Dear colleague,

The formula for the optimum temperature of InN growth assumes that the gas over the wafer keeps the composition you set at the inlet, however hot the reactor is. Here I drop that assumption by letting a small fraction of the ammonia crack into nitrogen and hydrogen. Less ammonia is then left to supply nitrogen, and the hydrogen drives the supply reaction backwards. For a model of In-polar InN at 200 mbar in nitrogen carrier, with the assumed parameters of section 5, the first correction lowers the optimum by 2.8 K and the peak rate by 4.4 %. At the end I derive a measurement that gives you the corresponding quantities for your own reactor.

1. The formula as it stands

I count all rates as thickness of InN per unit time and write β = 1/kT, where k is Boltzmann's constant and T the wafer temperature. A prime means a derivative with respect to β, and a positive shift of β is a shift to lower temperature. By nitrogen-limited growth I mean that indium is present in excess, at the activity of the pure metal and without blocking the surface, so that every active nitrogen atom supplied is built into the crystal.

The supply S of active nitrogen and the loss L by decomposition are

S = A exp(−βEa),   L = B exp(−βEd),

with Ed > Ea > 0. I write W = Ed − Ea for the difference of the activation energies and G = S − L for the uncorrected growth rate. If A and B are constants,

G′ = −Ea S + Ed L.   (1)

The ratio L/S = (B/A) exp(−βW) falls steadily as β grows. Hence G′ changes sign once, from positive to negative, at the point where L/S = Ea/Ed. This is the maximum, and its temperature T₀ is given by

kT₀ = W/Λ,   Λ = ln[B Ed/(A Ea)].   (2)

For T₀ to be positive I require B Ed > A Ea. From now on a subscript 0 marks a value at T₀. Since L₀ = S₀ Ea/Ed, the peak rate is

G₀ = S₀ (1 − Ea/Ed) = S₀ W/Ed.   (3)

The correction will also need the curvature at the peak, which follows by differentiating (1) once more:

G₀″ = Ea² S₀ − Ed² L₀ = −Ea W S₀.   (4)

2. Where the assumption enters

I take the supply to be the forward direction of the reaction

In + NH₃ ⇌ InN + (3/2) H₂,

and its rate to be of first order in the ammonia pressure over the wafer. That rate is κ p(NH₃), with a coefficient κ = C exp(−βEa) that does not depend on the composition of the gas. If the total pressure is P and the inlet gas contains a mole fraction y of ammonia, the rest being nitrogen, the prefactor of the supply is A = C y P.

The assumption has now been used twice. First, I put the inlet value yP in place of p(NH₃), and this allowed me to treat A as a constant in (1). If the ammonia pressure falls as the reactor heats up, the derivative has a further term. Second, I wrote no reverse rate for the supply reaction. The reverse reaction consumes hydrogen, and with a nitrogen carrier the inlet gas has none. If ammonia cracks on its way to the surface, the gas over the wafer does contain hydrogen, and the reverse rate belongs in the balance.

I keep the other premises. In particular, decomposition remains the separate reaction InN → In + (1/2) N₂, running one way at a rate L that does not depend on the gas. The polarity of the film enters through A, B, Ea and Ed, which I take to be those of the In-polar face.

3. The supply from a partly cracked gas

Let a fraction x of the ammonia have reacted as NH₃ → (1/2) N₂ + (3/2) H₂. I treat the gas over the wafer as ideal and well mixed at the pressure P, and I leave the indium precursor and the material exchanged with the film out of the gas balance. One mole of inlet gas then becomes y(1 − x) moles of ammonia, 3xy/2 moles of hydrogen and 1 − y + xy/2 moles of nitrogen. These add up to 1 + xy moles, so

p(NH₃) = yP (1 − x)/(1 + xy),
p(H₂) = (3/2) x yP/(1 + xy).   (5)

The reverse rate follows from detailed balance, given one further premise: it depends on the temperature and the hydrogen pressure, and not on the ammonia pressure. Let K be the equilibrium constant of the supply reaction, with indium and InN at unit activity and a standard pressure p° = 1000 mbar. By the law of mass action, the ammonia pressure in equilibrium with a given hydrogen pressure is

p(eq) = p° [p(H₂)/p°]^(3/2)/K.

At this ammonia pressure the forward and reverse rates are equal, so the reverse rate is κ p(eq). By the premise it has the same value at any other ammonia pressure. The net supply is therefore

J = κ [p(NH₃) − p(eq)].   (6)

I keep the symbol S for the supply that the inlet gas would give, S = κ y P. Inserting (5) into (6) gives the corrected growth rate R:

R = J − L,   J = S (1 − U − V),   (7)

U = (1 + y) x/(1 + xy),
V = (3x/2)^(3/2) (yP/p°)^(1/2)/[K (1 + xy)^(3/2)].

Here U is the fraction of the supply lost by depletion. Its factor 1 + y counts both the ammonia that has cracked and the dilution of the remainder by the extra moles of gas. V is the fraction undone by hydrogen. At fixed T, x and y, the depletion U is independent of the total pressure, whereas V grows as the square root of P.

For small x at fixed K, the leading terms of U and V are

u = (1 + y) x,   v = (3x/2)^(3/2) (yP/p°)^(1/2)/K.   (8)

The terms left out are of order x² and x^(5/2), so u and v together give the expansion through order x^(3/2). I keep both, because v carries the factor 1/K and can exceed u at small x despite its higher power. Setting u = v gives the crossover

x* = (8/27) (1 + y)² K² p°/(yP),   (9)

and v/u = (x/x*)^(1/2). Depletion is the larger term below x*, and hydrogen is the larger term above it.

To find the optimum I need the temperature dependence of x and K. I assume that the cracking takes place in a zone whose temperature follows that of the wafer, and that x obeys an Arrhenius law with an activation energy Ec ≥ 0 over the range of interest, where x is small. I also assume a constant enthalpy Q per formula unit for the supply reaction, counted positive if the forward reaction absorbs heat. With van 't Hoff's equation for K, this gives

x ∝ exp(−βEc),   K ∝ exp(−βQ).

By (8), both fractions then have Arrhenius form:

u ∝ exp(−βEc),   v ∝ exp(−βEv),   Ev = (3/2) Ec − Q.   (10)

4. The first correction

To this order the growth rate is R = G − Su − Sv. The two new terms have the activation energies Ea + Ec and Ea + Ev, so the condition for the peak reads

R′ = G′ + (Ea + Ec) S u + (Ea + Ev) S v = 0.

Put β = β₀ + δβ. By (4), G′ = −Ea W S₀ δβ to first order in δβ. The other two terms are already small, and I evaluate them at β₀. Since δβ is of order x, the errors made in these two steps are of order x², like the first term left out in (8). Solving for the shift gives

δβ = [(1 + Ec/Ea) u₀ + (1 + Ev/Ea) v₀]/W.   (11)

With δT = −kT₀² δβ and kT₀/W = 1/Λ, the optimum temperature changes by

δT = −(T₀/Λ) [(1 + Ec/Ea) u₀ + (1 + Ev/Ea) v₀].   (12)

Depletion moves the optimum to lower temperature. Hydrogen does the same provided Ea + Ev > 0, that is, provided Q < Ea + (3/2) Ec.

Each term in (11) has the form (1 + E/Ea) ε/W, where ε is a fraction of the supply withheld at T₀ and E is its activation energy. You can check this form against (2) in two cases. If E = 0, the correction amounts to replacing A by A(1 − ε), and (2) gives δβ = ε/W to first order, as it should. If E = W, the withheld supply has the activation energy Ed and merges with the loss. At T₀ it is a fraction ε Ed/Ea of L₀, so B is multiplied by 1 + ε Ed/Ea, and (2) gives δβ = ε Ed/(Ea W). This agrees too, because 1 + W/Ea = Ed/Ea.

The height of the peak is simpler. Since G′ vanishes at β₀, the displacement δβ changes G in second order, and the first-order change of the peak rate is the value of the new terms at T₀. It is δR = −S₀(u₀ + v₀), or, with (3),

δR/G₀ = −(Ed/W) (u₀ + v₀).   (13)

The factor Ed/W exceeds one: the growth rate is the difference between supply and loss, so a given fraction of the supply is a larger fraction of the growth rate.

Equation (13) is also a bound. The maximum of the unexpanded rate (7) is at least its value at T₀, which is G₀ − S₀(U₀ + V₀). Moreover U < u and V < v, because 1 + xy > 1. The drop of the peak that follows from (7) is therefore smaller than the drop given by (13).

The rule that the peak rate is 1 − Ea/Ed times the supply can be restated for the cracked gas. Define the local activation energy of the net supply as Eeff = −J′/J, where J is positive. The peak condition is then Eeff J = Ed L, and at the peak

R = J (1 − Eeff/Ed).   (14)

No expansion in x was used for (14). To first order, (7) and (10) give

Eeff = Ea − Ec u₀ − Ev v₀.   (15)

The rule thus keeps its form if you use the net supply and its local slope in place of S and Ea.

5. The size of the correction

The total pressure is P = 200 mbar and the carrier is nitrogen. All the other parameters are assumed, so the figures that follow belong to this model and are not measured properties of InN. I specify the rates, x and K at an assumed reference temperature of 850 K:

Ammonia mole fraction at the inlet: y = 0.5.
Supply: S = 0.1 nm/s, with Ea = 1.2 eV.
Decomposition: L = 0.04 nm/s, with Ed = 2.5 eV.
Cracked fraction: x = 0.5 %, with Ec = 1.5 eV.
Equilibrium constant: K = 0.02, with Q = 0.2 eV.

These values correspond to A = 1.30 × 10⁶ nm/s and B = 2.66 × 10¹³ nm/s, so that Λ = 17.6. Equations (2) and (3) put the uncorrected optimum at T₀ = 858.8 K, where the supply is S₀ = 0.118 nm/s and the growth rate is G₀ = 0.0615 nm/s.

At T₀ the cracked fraction is x₀ = 0.617 % and the equilibrium constant is K₀ = 0.0206. By (5), the gas over the wafer contains 0.923 mbar of hydrogen. The crossover (9) lies at x* = 0.282 %, below x₀, so hydrogen is the larger of the two effects. Equation (8) gives

u₀ = 0.926 %,   v₀ = 1.37 %.

With Ev = 2.05 eV, the weights in (12) are 1 + Ec/Ea = 2.25 and 1 + Ev/Ea = 2.71, and the scale in front is T₀/Λ = 48.9 K. Depletion lowers the optimum by 1.02 K and hydrogen lowers it by 1.81 K. Together,

δT = −2.83 K.

The factor in (13) is Ed/W = 1.92, so the peak rate changes by

δR/G₀ = −4.41 %.

In relative terms the temperature changes by 0.33 %, less than a tenth of the relative change in rate; the shift (12) carries the factor 1/Λ, which (13) lacks. By (15), the local activation energy of the supply falls to 1.16 eV. The ratio of peak rate to net supply in (14) therefore rises from 0.520 to 0.537, although the peak rate itself falls.

You can rescale these figures to other assumed values. At fixed T₀, the depletion part of each correction is proportional to x₀ and independent of K. The hydrogen part is proportional to x₀^(3/2)/K₀. The activation energy Ec affects the shift (12) but, at a given x₀, is absent from the drop (13). Suppose, for instance, that the same fraction x₀ were cracked upstream, at a place whose temperature does not follow the wafer. Then Ec = 0 and Ev = −Q, and the optimum would move down by 1.01 K, with the same first-order loss of peak rate as before.

6. Comparison with the unexpanded rate

To measure the terms of higher order, I have located the maximum of (7) numerically, with U and V in full. The table compares this solution with (12) and (13) for four assumed values of the cracked fraction at the reference temperature, the other parameters being unchanged. The entries are the amounts by which the optimum temperature and the peak rate fall.

x at 850 K (%) | fall of optimum by (12) (K) | by (7) (K) | fall of peak rate by (13) (%) | by (7) (%)
0.1 | 0.366 | 0.363 | 0.591 | 0.586
0.5 | 2.83 | 2.67 | 4.41 | 4.12
1 | 7.16 | 6.22 | 11.0 | 9.37
2 | 18.6 | 13.6 | 28.2 | 19.6

In every row the first correction overstates both changes, as the bound in section 4 requires for the rate, and the relative excess grows with x. For the parameters of section 5, in the second row, the excess is 6.1 % of the shift and 7.0 % of the drop in rate. In the last row it has grown to 37 % and 44 %.

The same expansion tells you what is gained by moving the set point from T₀ to the corrected optimum. Near its maximum the rate is a parabola in β with the leading-order curvature (4). The gain is therefore (1/2) Ea W S₀ δβ², and division by (3) gives

gain/G₀ = (1/2) Ea Ed δβ².   (16)

For the model this is 0.30 %, and the unexpanded rate gives 0.27 %. The loss from cracking at the unchanged set point T₀ is 4.40 % of G₀ by (7). Retuning the temperature thus recovers less than a tenth of that loss.

The peak sinks and moves below T₀ as more ammonia cracks, as you can see in the plot of growth rate against wafer temperature. The top curve is the uncorrected rate G, and the others are the unexpanded rate (7) for cracked fractions of 0.5 %, 1 % and 2 % at 850 K, with P = 200 mbar and the other parameters of section 5. On the curve for 0.5 %, the rate at T₀ is still close to the maximum, although the whole peak lies visibly below that of G.

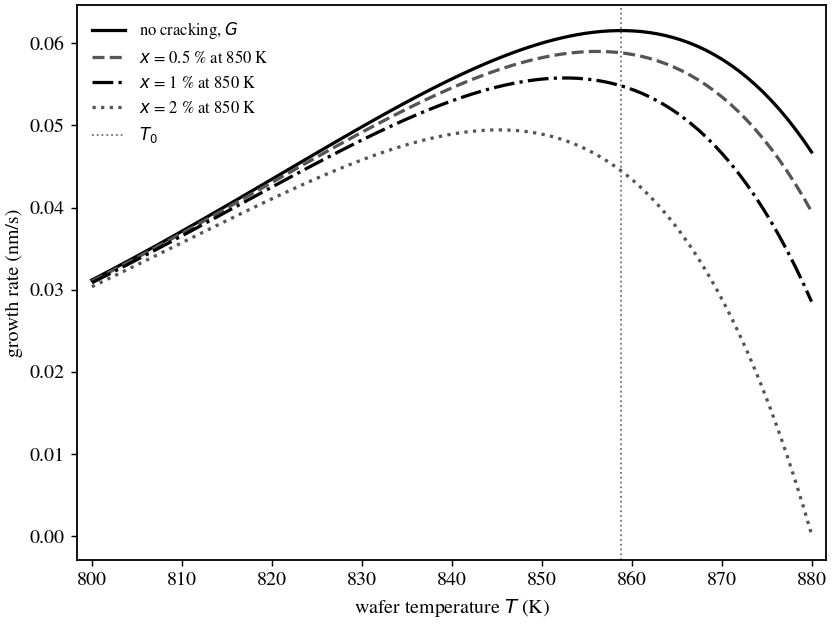

7. How you can measure the two terms

The correction depends on x and on the reverse rate SV, and both can be found from growth rates. Hold T, P and y fixed, and replace a mole fraction η of the inlet gas, taken from the nitrogen, by hydrogen. I assume that this changes neither x nor L. The total number of moles and the ammonia pressure are then as before, while the hydrogen per mole of inlet gas rises from 3xy/2 to 3xy/2 + η. With V still denoting its value without added hydrogen, (6) gives

R(η) = R(0) − SV {[1 + 2η/(3xy)]^(3/2) − 1}.   (17)

Let R₁ and R₂ be the first and second derivatives of the growth rate with respect to η at η = 0. From (17), R₁ = −SV/(xy) and R₂ = −SV/(3x²y²). Solving these two equations gives

x = R₁/(3y R₂),   SV = −R₁²/(3R₂).   (18)

The slope and curvature of the growth rate against added hydrogen therefore determine the cracked fraction and the reverse rate, with no prior knowledge of K. In the model at T₀, an addition of η = 0.463 % doubles the hydrogen pressure. By (17) it lowers the rate by (2^(3/2) − 1) S₀V₀, which to leading order is 4.8 % of G₀.

If you repeat the series at a second temperature, the change of x gives Ec, and the change of SV gives Ea + Ev to leading order in x. Together with A, B, Ea and Ed, these are all the quantities that (12) and (13) require. The two formulas apply under the premises used above: indium in excess at fixed activity, a supply of first order in ammonia with its reverse rate fixed by detailed balance, decomposition independent of the gas, a well-mixed gas with an Arrhenius law for x, a constant reaction enthalpy, and u₀ and v₀ small enough for the expansion about T₀.

With best wishes